**Phonon-drag exponents and the boundary-limited peak in hexagonal ZnO**

**Results**

S_g is the magnitude of the phonon-drag thermopower; for electrons its sign is negative. Let the drag be carried by longitudinal modes with wavenumber q, sound speed c and intrinsic relaxation rate

1/τ_i ∝ q^p T^(5−p).

For non-degenerate electrons limited by acoustic deformation-potential scattering, q ∝ T^(1/2) and μ_ac ∝ T^(−3/2). With an effective boundary length L,

(1) intrinsic regime: S_g ∝ T^(−(9−p)/2), independent of L;

(2) boundary regime: S_g ∝ L T^(1/2);

(3) the two asymptotes cross at T×, where cτ_i = L, and the maximum lies below the crossing, at

T_peak = T× (9−p)^(−2/(10−p)).

In a hexagonal crystal the sixfold axis gives p = 2, hence S_g ∝ T^(−7/2). The compiled stiffnesses of ZnO add a second channel: the two transverse speeds nearly coincide in the basal plane. That channel has p = 3/2 and S_g ∝ T^(−15/4). If both act, the intrinsic logarithmic slope lies between −15/4 and −7/2.

**Premises**

- θ is the angle between a thermal wavevector k and the c axis, Θ that between q and c.
- The drag modes form a narrow band around Θ = π/4. Their group velocity is taken as c along q, and they share one relaxation time τ.
- μ_ac is the mobility that scattering by this band alone would allow. The field lies along a principal axis.
- Thermal phonons have linear dispersion. Piezoelectric stiffening and electron scattering at surfaces are omitted.
- Cubic anharmonicity acts in lowest order, and its coupling coefficients are non-zero wherever symmetry permits.

**Dimensional analysis**

The product S_g μ_ac T has the dimension of speed times length. With Λ = cτ_i, the dimensionless form is

S_g μ_ac T/(cL) = F(L/Λ).

For the phonon rate, let c_T be the transverse speed on the c axis and k_T = k_B T/(ħc_T). The lowest-order rate is linear in ħ/ρ, where ρ is the mass density, and ħ/ρ has the dimension length⁵/time. With fixed ratios of elastic constants,

1/τ_i = (ħ/ρ) q⁵ Φ(k_T/q).

A power law Φ ∝ (k_T/q)^(5−p) gives the form q^p T^(5−p). Dimensions fix the sum of the exponents at 5; the degeneracies of the transverse branches fix p.

**Proof of the drag formula**

In a field E, n electrons per volume receive momentum at the rate neE. The band takes the fraction f = μ/μ_ac, where μ is the total mobility. In the steady state its momentum density is P = f neEτ. A phonon of momentum ħq carries the energy flux ħcq·c, so the heat flux is c²P. Division by the current density neμE gives the Peltier coefficient, and the Kelvin relation gives

S_g = c²τ/(μ_ac T).

The electron scattering rate is proportional to k_B T, from phonon equipartition, times the density of states, which scales as T^(1/2). This yields μ_ac ∝ T^(−3/2). The representative wavenumber is twice that of an electron with energy k_B T:

q = √(8mk_B T)/ħ.

Therefore τ_i ∝ T^(−(5−p/2)). Inserting τ_i gives (1); inserting τ = L/c gives (2).

A distribution of q leaves the exponent in (1) unchanged. Momentum loss at a fixed electron energy has weight 4x³ dx, with x between 0 and 1 measuring q relative to its largest value. The mean of x^(−p) is 4/(4−p) for p < 4, a factor independent of T.

**Proof of the hexagonal exponent**

*Where the transverse branches meet.* Write u = sin²θ and C66 = (C11 − C12)/2. The horizontally polarised branch SH has modulus

H = C66 u + C44(1−u).

The other two moduli are eigenvalues of a 2×2 Christoffel matrix. Its determinant after subtraction of H is

D(u) = u[K(1−u) + Gu],

K = (C11−C66)(C33−C44) − (C13+C44)²,

G = (C11−C66)(C44−C66).

The compiled stiffnesses (Oses 2018) give K > 0 and G > 0. Hence SH meets the other transverse branch, SV, on the c axis and nowhere else. Near the axis

c_SV − c_SH = βθ², β = K/[2ρc_T(C33−C44)].

Near the basal plane, with ψ the angle from that plane, the difference is g + β′ψ². Its gap is g = (√C44 − √C66)/√ρ.

*Resonance.* The process is L(q) + SH(k) → SV(k+q) with q ≪ k. Energy conservation to first order in q reads

k(c_SV − c_SH) = qs, s = c − v_T·q/q,

where v_T is the transverse group velocity. The squared amplitude contributes qk², the occupation difference contributes q(−∂n/∂ω), and the volume element contributes k² dk. Thus

1/τ_i ∝ q² ∫ k⁴(−∂n/∂ω) A dk,

where A is the derivative of the solid angle with k(c_SV − c_SH) < Q with respect to Q, taken at Q = qs.

*Axis channel.* Each end of the axis contributes the solid angle πQ/(kβ), so A = 2π/(kβ). The remaining integral, ∫k³(−∂n/∂ω)dk, scales as T³. The rate is ∝ q²T³, so p = 2.

*Basal channel, qs ≫ kg.* The solid angle is 4π√(Q/(kβ′)), so A = 2π/√(kβ′qs). The rate is ∝ q^(3/2)T^(7/2), so p = 3/2. The gap multiplies the integrand by

(1 − kg/(qs))^(−1/2) = 1 + kg/(2qs) + …

*Basal channel, qs ≪ k_T g.* Resonance requires k < qs/g, where −∂n/∂ω ∝ T/k². Setting k = (qs/g)w leaves ∫w^(3/2)(1−w)^(−1/2)dw = 3π/8 between 0 and 1. The rate is ∝ q⁴T. As q → 0 at fixed T, the axis term q²T³ dominates it.

*Directions.* For q along c, reflection in the plane containing c and k leaves L and SV even and SH odd, so both couplings vanish. For q in the basal plane, reflection in that plane removes the basal coupling. The chosen band avoids both directions.

If the two channels add, the slope of ln(1/τ_i) against ln T is a weighted mean of 4 and 17/4. This proves the stated bounds on the slope of S_g.

**Regimes, corrections and peak**

At the representative q, add the intrinsic and diffuse-boundary rates: 1/τ = 1/τ_i + c/L. With M = 5 − p/2 and y = (T/T×)^M = L/Λ,

S_g = [cL/(μ_ac T)]/(1+y).

- Low T or small L, y ≪ 1: S_g = [cL/(μ_ac T)](1 − y + …).
- High T or large L, y ≫ 1: S_g = [cΛ/(μ_ac T)](1 − 1/y + …).
- Crossing, y = 1: S_g is half the common value of the asymptotes, and its logarithmic slope is (p−8)/4.

The slope is 1/2 − My/(1+y). It vanishes at y = 1/(2M−1) = 1/(9−p), which proves (3). At the maximum the boundary asymptote is reduced by the factor (9−p)/(10−p). Since T× ∝ L^(−2/(10−p)),

T_peak ∝ L^(−2/(10−p)), S_peak ∝ L^((9−p)/(10−p)).

For p = 2 these are L^(−1/4) and L^(7/8).

**Numbers for ZnO**

The lattice constants (arXiv:1206.3780), two formula units per cell and the atomic masses give ρ = 5670 kg/m³. With the compiled stiffnesses, c_T = 2810 m/s and, at Θ = π/4, c = 5970 m/s. The electron mass is 0.24 m_e (Karazhanov 2005).

The model assumes Λ = 2000 nm and μ_ac = 10000 cm²/(V s) at the reference temperature 50 K. The same Λ is used for each exponent, so the table compares two limiting models.

| L (nm) | T_peak (K), p = 2 | S_peak (V/K), p = 2 | T_peak (K), p = 3/2 | S_peak (V/K), p = 3/2 |
|---|---|---|---|---|
| 500 | 43.5 | 4.87 × 10⁻⁵ | 43.1 | 4.89 × 10⁻⁵ |
| 1000 | 36.6 | 8.93 × 10⁻⁵ | 36.6 | 9.01 × 10⁻⁵ |
| 1500 | 33.0 | 1.27 × 10⁻⁴ | 33.3 | 1.29 × 10⁻⁴ |

For L = 1000 nm the asymptotes cross at 59.5 K for p = 2 and at 58.9 K for p = 3/2.

**Checks on the premises**

*Thermal phonons.* With the axis-channel weight k³(−∂n/∂ω), the mean of k/k_T is x̄ = 4ζ(4)/ζ(3) = 3.60. Two temperatures follow.

- Resonance at k = x̄k_T is available if qs does not exceed k times the transverse speed difference at θ = π/4. With s = c − c_T cos(π/4), this holds above 32.9 K.
- The same k stays below the Debye wavenumber of one branch, (6π²/V)^(1/3) with cell volume V, below 64.1 K.

For L = 1000 nm, both peaks and both crossings lie between these temperatures. The interval spans a factor of 1.95. The strong inequalities behind the asymptotic rates therefore do not hold throughout it, and the power laws used in the table are assumptions of the model.

The plot below shows S_g against T for p = 2 and the three lengths L of the table, with Λ = 2000 nm and μ_ac = 10000 cm²/(V s) at 50 K; the vertical lines mark the two temperature limits just found. As L grows, the peak rises and moves to lower temperature, while at high T the curves draw together towards the intrinsic regime. For L = 1500 nm the peak lies almost on the lower limit.

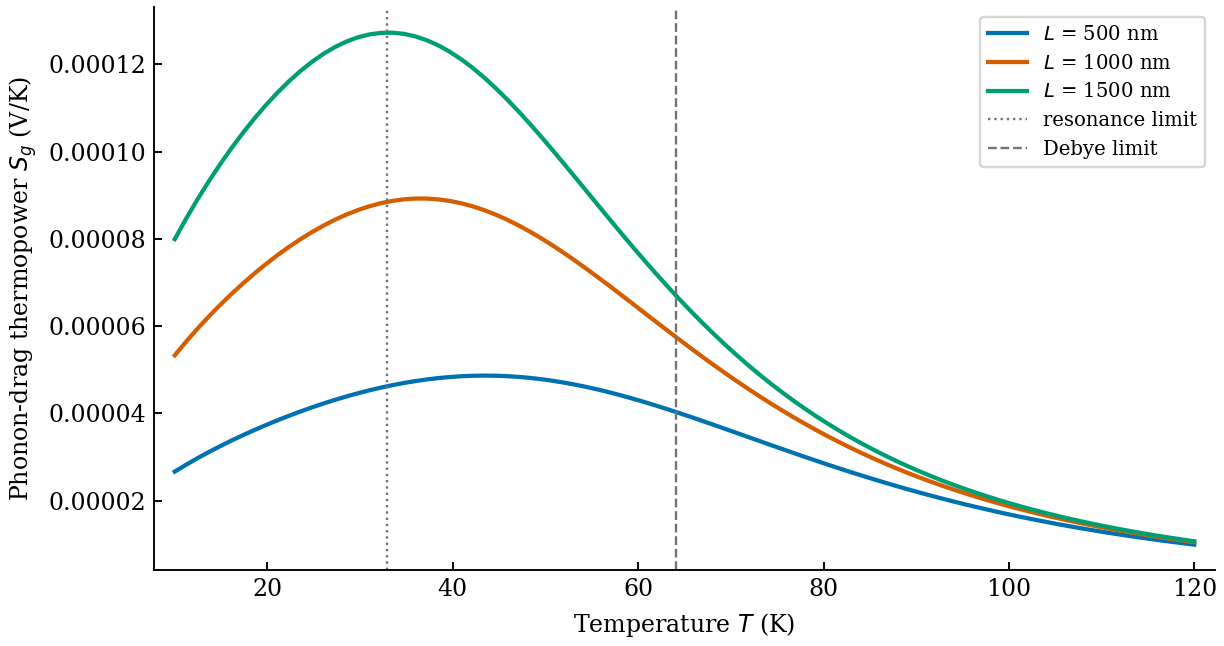

*Basal gap.* At the p = 2 peak for this L, kg/(qs) = 0.0258 at k = x̄k_T. The compiled stiffnesses thus place the basal channel on its open side.

*Equipartition.* Let z = ħcq/(k_B T). The occupation factor is 2N+1 = coth(z/2) = (2/z)(1 + z²/12 − …). At the same peak z = 0.351, and the leading relative correction to this factor is 0.0103.